Minority response in inversion: one Debye step, two equal loss peaks

1. Model and conventions

Three charge sheets: the gate, an electron inversion sheet at the oxide interface, and the depletion edge in a p-type substrate. Charges, capacitances and conductances are per unit area. The elementary charge is q, and potentials are measured from the neutral bulk. Signals vary as exp(iωt); the admittance is Y = G + iωC.

Premises:

• One dimension and linear response, with amplitudes ≪ kT/q.

• The oxide has no traps, leakage or loss: C_ox = ε_ox ε₀/t_ox.

• Holes follow instantly, without series resistance. For band bending Ψ and acceptor density N_A, the depletion approximation gives the width W = √[2ε_s ε₀Ψ/(qN_A)] and C_D = ε_s ε₀/W.

• The inversion sheet is one level with Boltzmann occupation, N_s = n₀a exp[q(Ψ − u)/kT]. Here a is a fixed effective thickness and n₀ = n_i²/N_A is the bulk electron density, with intrinsic density n_i ≪ N_A. The electron Fermi level lies qu below the bulk one; u = 0 at the bias point. Hence C_inv = ∂(qN_s)/∂Ψ = q²N_s/kT.

• Electrons arrive by diffusion from a thick bulk, with mobility μ_n and lifetime τ_n. The depletion layer has no generation, and u is constant across it.

• The bulk electron profile is taken as stationary, for ωτ_n ≪ 1.

The electron deficit at the depletion edge is then n₀qu/kT. It decays into the bulk over L_n = √(D_n τ_n), with D_n = μ_n kT/q. The flux toward the sheet is D_n/L_n times this deficit, so the supply current is G_m u, with

G_m = qμ_n n₀/L_n.

2. Solution in closed form

Let v, ψ and Q be the small changes of gate voltage, band bending and qN_s. Gauss's law, occupation and supply read

C_ox(v − ψ) = C_D ψ + Q,
Q = C_inv(ψ − u),
dQ/dt = G_m u.   (1)

Define C_Σ = C_ox + C_D and η = C_inv/(C_inv + C_Σ). Insert ψ = (C_ox v − Q)/C_Σ and u = ψ − Q/C_inv into the last line:

τ dQ/dt + Q = ηC_ox v,   τ = ηC_Σ/G_m.   (2)

There is one dynamical variable, Q, and one relaxation time. The change of gate charge is

Q_g = C_ox(v − ψ) = C_∞ v + (C_ox/C_Σ)Q,   C_∞ = C_ox C_D/C_Σ.

With Y = iωQ_g/v, equation (2) gives the Debye form

Y/(iω) = C_∞ + ΔC/(1 + iωτ),   ΔC = ηC_ox²/C_Σ.   (3)

3. The two peaks

Put x = ωτ and s = ln x. Separate (3) into real and imaginary parts, then differentiate C:

C = C_∞ + ΔC/(1 + x²),
G/ω = ΔC x/(1 + x²) = (ΔC/2) sech s,
−ω dC/dω = 2ΔC x²/(1 + x²)² = (ΔC/2) sech² s.   (4)

Since sech s has its maximum 1 at s = 0, both curves peak at ω_p = 1/τ with the same height P = ΔC/2. On either side, −ω dC/dω lies below G/ω.

Half height is reached at x = 2 ± √3 for G/ω and at x = √2 ± 1 for −ω dC/dω. The full widths are 1.14 and 0.766 decades.

4. General statement

Take any stack with frequency-independent C_ox, C_D and G_m, whatever the supply mechanism, and let C_inv/C_Σ → ∞. Then u = ψ in (1), so G_m lies parallel to C_D, and the pair is in series with C_ox:

Y/(iω) = C_ox(G_m + iωC_D)/(G_m + iωC_Σ)
= C_∞ + (C_ox²/C_Σ)/(1 + iωC_Σ/G_m).   (5)

The stack shows one Debye step, from C_ox down to C_∞, of height C_ox²/(C_ox + C_D). Both G/ω and −ω dC/dω peak at

ω₀ = G_m/(C_ox + C_D), with height P₀ = C_ox²/[2(C_ox + C_D)].   (6)

This is (3) at η = 1. Finite C_inv preserves the Debye form and the equality of the peaks, with P = ηP₀ and ω_p = ω₀/η. The product Pω_p is independent of η, so for any C_inv

G_m = 2Pω_p/(1 − C_∞/C_ox)².   (7)

5. Numbers: a model of SiO₂ on p-Si at 450 K

Given: t_ox = 10 nm, N_A = 10¹⁶ cm⁻³, and a bias that sets N_s = 2 × 10¹² cm⁻².

For Si, ε_s = 11.7 (compiled value at 300 K, Ioffe Institute), assumed unchanged on heating. Further assumed parameters: ε_ox = 3.9, n_i = 5 × 10¹³ cm⁻³, μ_n = 500 cm²/(V s), τ_n = 10⁻⁶ s, a = 3 nm. The results are the model's.

The bias point has Ψ = (kT/q) ln[N_s/(n₀a)] = 0.663 V and W = 293 nm. In nF/cm², C_ox = 345.3, C_D = 35.4, C_∞ = 32.1 and C_inv = 8260. Further, G_m = 0.00455 S/cm², η = 0.956 and τ = 8.00 × 10⁻⁵ s.

Values from (4), with the last three columns in nF/cm²:

x | ω/2π (kHz) | C | G/ω | −ω dC/dω
1/4 | 0.497 | 313.9 | 70.5 | 33.2
1/2 | 0.995 | 271.6 | 119.8 | 95.8
1 | 1.99 | 181.8 | 149.7 | 149.7
2 | 3.98 | 92.0 | 119.8 | 95.8
4 | 7.96 | 49.7 | 70.5 | 33.2

The last row has ωτ_n = 0.050, within the premise ωτ_n ≪ 1.

The frequency ω/2π runs along a logarithmic axis in the plot, which shows the three quantities of (4) at fixed T = 450 K and N_s = 2 × 10¹² cm⁻². Halfway down the single step in C, at 1.99 kHz, G/ω and −ω dC/dω reach the same height P = 149.7 nF/cm². The peak of −ω dC/dω is the narrower one and lies below G/ω on either side.

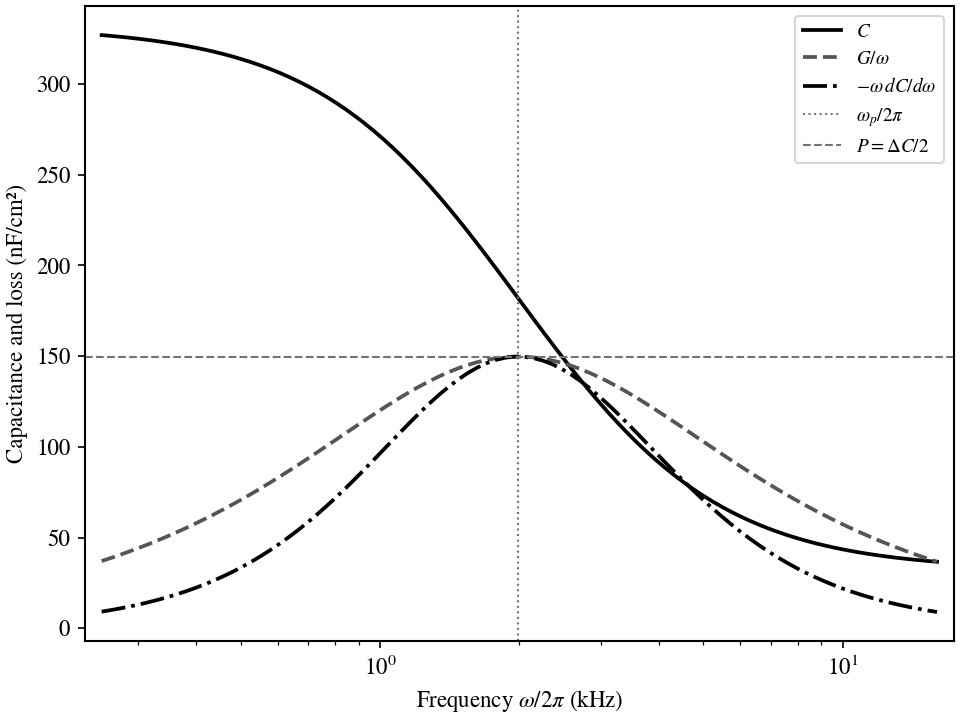

Comparison with the general statement:

Quantity | model, (3) and (4) | limit, (5) and (6)
Step (nF/cm²) | 299.4 | 313.2
Common peak height (nF/cm²) | 149.7 | 156.6
Peak frequency (kHz) | 1.99 | 1.90

At C_inv/C_Σ = 21.7, both peaks are lower than P₀ by the fraction 1 − η = 4.4 %. Their common frequency exceeds ω₀ by the fraction C_Σ/C_inv = 4.6 %.